# Single-collision reflection coefficient of fast light ions

## Statement

An ion of nuclear charge $Z_1e$, mass $M_1$ and energy $E_0$ enters an amorphous half-space along the surface normal. The target has $N$ atoms per unit volume, each of nuclear charge $Z_2e$ and mass $M_2$. Units are Gaussian; in SI, $e^2$ is replaced by $e^2/4\pi\varepsilon_0$. The premises are:

1. The nuclei lie at random positions, and the limit $M_1/M_2\to0$ is taken, so a deflection changes the direction of the ion but not its energy.
2. The ion loses energy continuously to electrons at the rate $-dE/ds=kE^{1/2}$ along its path $s$, with constant $k$, down to rest. The path length from $E_0$ to rest is $R_0$.
3. The ion flies straight apart from one deflection, which has the unscreened, nonrelativistic Rutherford cross-section at the local energy. Its probability is taken to first order, with the incoming beam undepleted; this presupposes that the number $\tau$ defined below is small.
4. The surface is flat and has no barrier. An ion that returns to it with positive energy is reflected.

**General result.** The reflected fraction of the ions is

$$\eta=\frac{\pi}{6}\,NR_0\left(\frac{Z_1Z_2e^2}{E_0}\right)^2=\frac23\,\tau ,\tag{1}$$

where

$$\tau=NR_0\sigma_0,\qquad \sigma_0=\frac{\pi}{4}\left(\frac{Z_1Z_2e^2}{E_0}\right)^2 .$$

Here $\sigma_0$ is the cross-section for deflection into the backward hemisphere at energy $E_0$. For a given ion and target, $\eta$ falls as $E_0^{-3/2}$.

**Smallest model.** Reflection needs at least two streams of ions, one inward and one outward. In the two-stream model every backward deflection sends the ion into a single outward stream, whose direction has the cosine $m$ to the outward normal, $0<m\le1$. The reflected fraction is then

$$\eta_m=\frac{\tau}{3}\left[(1+m)^3-1\right].\tag{2}$$

It has the $E_0^{-3/2}$ dependence for every $m$. It equals (1) for all energies, ions and targets that meet the premises when

$$m=m_*=3^{1/3}-1 .$$

## Slowing down and backward deflection

Premise 2 integrates to $E^{1/2}=E_0^{1/2}-ks/2$. Hence

$$E(s)=E_0\left(1-\frac{s}{R_0}\right)^2,\qquad R_0=\frac{2E_0^{1/2}}{k}=\frac{2E_0}{S_0},\tag{3}$$

where $S_0=kE_0^{1/2}$ is the initial energy loss per unit path. By premise 1, equation (3) holds along the whole path, before and after the deflection.

For an infinitely heavy nucleus, the Rutherford cross-section for the laboratory deflection angle $\theta$ is

$$\frac{d\sigma}{d\Omega}=\left(\frac{Z_1Z_2e^2}{4E}\right)^2\frac{1}{\sin^4(\theta/2)} .$$

An ion deflected by $\theta\le\pi/2$ does not approach the surface, and by premise 3 it is not deflected again. For the other ions, $\mu=-\cos\theta$ is the cosine to the outward normal. With $\sin^2(\theta/2)=(1+\mu)/2$ and $d\Omega=2\pi\,d\mu$,

$$d\sigma=\sigma_0\left(\frac{E_0}{E}\right)^2p(\mu)\,d\mu,\qquad p(\mu)=\frac{2}{(1+\mu)^2},\qquad\int_0^1p\,d\mu=1 .\tag{4}$$

The distribution $p(\mu)$ of outward directions is independent of energy, and therefore of the depth of the collision.

Let $x$ be that depth and $\xi=x/R_0$. A layer $dx$ holds $N\,dx$ nuclei per unit area. By (3) and (4), the probability of a backward deflection in it is

$$dP=N\sigma_0\left(\frac{E_0}{E(x)}\right)^2dx=\frac{\tau\,d\xi}{(1-\xi)^4}.\tag{5}$$

## Solution of the two-stream model

An ion turned at depth $x$ travels a further distance $x/m$ to the surface. It escapes if $x+x/m<R_0$, that is, if

$$\xi<\xi_m=\frac{m}{1+m}.$$

Write $w=1+m$, so that $1-\xi_m=1/w$. Integration of (5) gives

$$\eta_m=\tau\int_0^{\xi_m}\frac{d\xi}{(1-\xi)^4}=\frac{\tau}{3}\,(w^3-1),$$

which proves (2). Since $R_0\propto E_0^{1/2}$ and $\sigma_0\propto E_0^{-2}$, both $\tau$ and $\eta_m$ vary as $E_0^{-3/2}$.

Two further quantities serve for the comparison. The first is the reflected fraction of the incident energy, $\gamma_m$. By (3), the ion leaves with energy $E_0(1-\xi/\xi_m)^2$. The substitution $t=(1-\xi/\xi_m)/(1-\xi)$ has $dt=-d\xi/[m(1-\xi)^2]$, so

$$\gamma_m=\tau\int_0^{\xi_m}\frac{(1-\xi/\xi_m)^2}{(1-\xi)^4}\,d\xi=\tau m\int_0^1t^2\,dt=\frac{\tau}{3}\,(w-1).\tag{6}$$

The second is the first moment of the collision depth of the reflected ions. Writing $\xi=1-(1-\xi)$ in the numerator gives

$$D_m=\tau\int_0^{\xi_m}\frac{\xi\,d\xi}{(1-\xi)^4}=\tau\left[\frac{w^3-1}{3}-\frac{w^2-1}{2}\right].\tag{7}$$

A reflected ion has the mean exit energy $E_0\gamma_m/\eta_m$ and the mean collision depth $R_0D_m/\eta_m$.

## Proof of the general result

Because $p(\mu)$ does not depend on depth, the full problem is a sum of two-stream models with $m=\mu$, weighted by $p(\mu)\,d\mu$. Equations (2), (6) and (7) are polynomials in $w$ of degree at most three. Their averages follow from

$$\langle w^n\rangle=2\int_1^2w^{n-2}\,dw:\qquad\langle w\rangle=2\ln2,\quad\langle w^2\rangle=2,\quad\langle w^3\rangle=3 .\tag{8}$$

The average of (2) is $\eta=\tau(3-1)/3=2\tau/3$, which proves (1). Inserting $R_0$ from (3) displays the energy dependence:

$$\eta=\frac{\pi}{3}\,\frac{N\,(Z_1Z_2e^2)^2}{k\,E_0^{3/2}} .$$

The angular distribution enters $\eta$ through the single number $\langle w^3\rangle$. One outward stream with $w^3=3$ therefore gives the same reflected fraction, and this fixes $m_*=3^{1/3}-1$ = 0.442. The stream makes an angle of 63.8° with the outward normal. The choice $m=1$, in which the ions retrace their inward path, gives $7\tau/3$, which is $7/2$ times the general result.

## Comparison of the model with the general case

With all directions present, an ion turned at depth $\xi$ escapes if $\mu>\xi/(1-\xi)$. The integral of $p$ over these directions is $1-2\xi$ for $\xi<1/2$, and no ion escapes from a greater depth. The two-stream model replaces this linear escape probability by a step at $\xi_*=1-3^{-1/3}$. The two have the same integral against (5):

$$\int_0^{1/2}\frac{1-2\xi}{(1-\xi)^4}\,d\xi=\int_0^{\xi_*}\frac{d\xi}{(1-\xi)^4}=\frac23 .$$

The other quantities follow from (6) and (7), with $w=3^{1/3}$ for the model and with the averages (8) for the general case.

| Quantity | Two streams, $m=m_*$ | All directions |
|---|---|---|
| Reflected fraction | $2\tau/3$ | $2\tau/3$ |
| Mean exit energy, in units of $E_0$ | $(3^{1/3}-1)/2$ | $\ln2-1/2$ |
| Mean collision depth, in units of $R_0$ | $(7-3^{5/3})/4$ | $1/4$ |
| Greatest collision depth, in units of $R_0$ | $1-3^{-1/3}$ | $1/2$ |

To match the three averages in (8), a single stream would need $w=2\ln2$, $w=2^{1/2}$ and $w=3^{1/3}$ respectively. These numbers differ, so the stream that reproduces the reflected fraction does not reproduce the rest: its mean exit energy is higher and its mean collision depth smaller than in the general case.

Replacing the linear escape probability by a step preserves the reflected fraction but changes the depths from which the ions return, as the plot of (5) times each escape probability shows. In units of $\tau$ both curves enclose the area $2/3$, but the two-stream curve rises until it is cut off at $\xi_*$ = 0.307, whereas the curve for all directions lies lower up to that depth and extends to $\xi=1/2$. The mean collision depth is therefore 0.190 $R_0$ in the model, against $R_0/4$ in the general case.

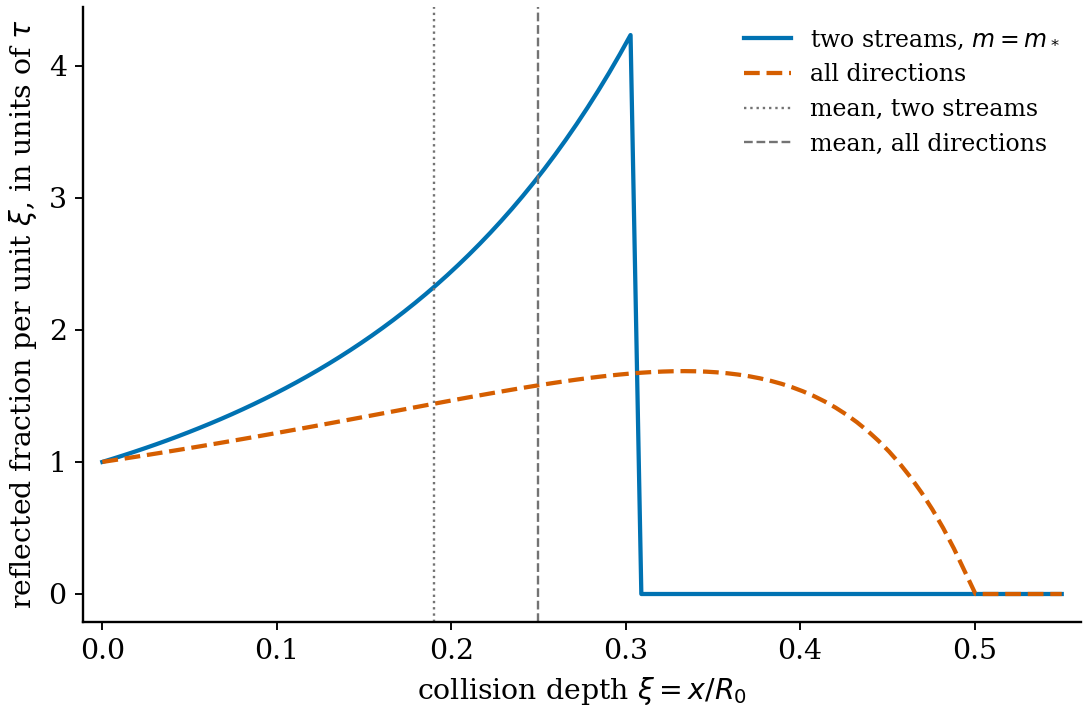

## Hydrogen on amorphous silicon

Take hydrogen ions ($Z_1=1$) of 20 keV on a model of amorphous silicon ($Z_2=14$). The model has an assumed density $N$ = 5 × 10²² cm$^{-3}$ and an assumed energy loss $S_0$ = 100 eV/nm at this energy. The numbers below belong to this model under premises 1 to 4.

The length $Z_1Z_2e^2/E_0$ is 0.00101 nm, so $\sigma_0$ = 7.98 × 10⁻²¹ cm$^2$. Equation (3) gives $R_0$ = 400 nm, and $\tau$ = 0.0160.

| Quantity | Two streams, $m=m_*$ | All directions |
|---|---|---|
| Reflected fraction | 0.0106 | 0.0106 |
| Mean exit energy (keV) | 4.42 | 3.86 |
| Mean collision depth (nm) | 76.0 | 100 |
| Greatest collision depth (nm) | 123 | 200 |

Depletion of the incoming beam by backward deflections would multiply (5) by $e^{-P(\xi)}$, where $P(\xi)=\tau[(1-\xi)^{-3}-1]/3$ is the integral of (5). For $\xi\le1/2$, $P$ is at most $7\tau/3$. This depletion would therefore multiply $\eta$ by a factor between 0.963 and 1.

With $k$ and $N$ held fixed, the energy dependence is:

| $E_0$ (keV) | $R_0$ (nm) | $\tau$ | $\eta_m$ at $m_*$, from (2) | $\eta$, from (1) |
|---|---|---|---|---|
| 10 | 283 | 0.0451 | 0.0301 | 0.0301 |
| 20 | 400 | 0.0160 | 0.0106 | 0.0106 |
| 40 | 566 | 0.00564 | 0.00376 | 0.00376 |

From the first row to the last the energy rises fourfold. The path length doubles and the backward cross-section falls by a factor of 16, so the reflected fraction falls by a factor of 8.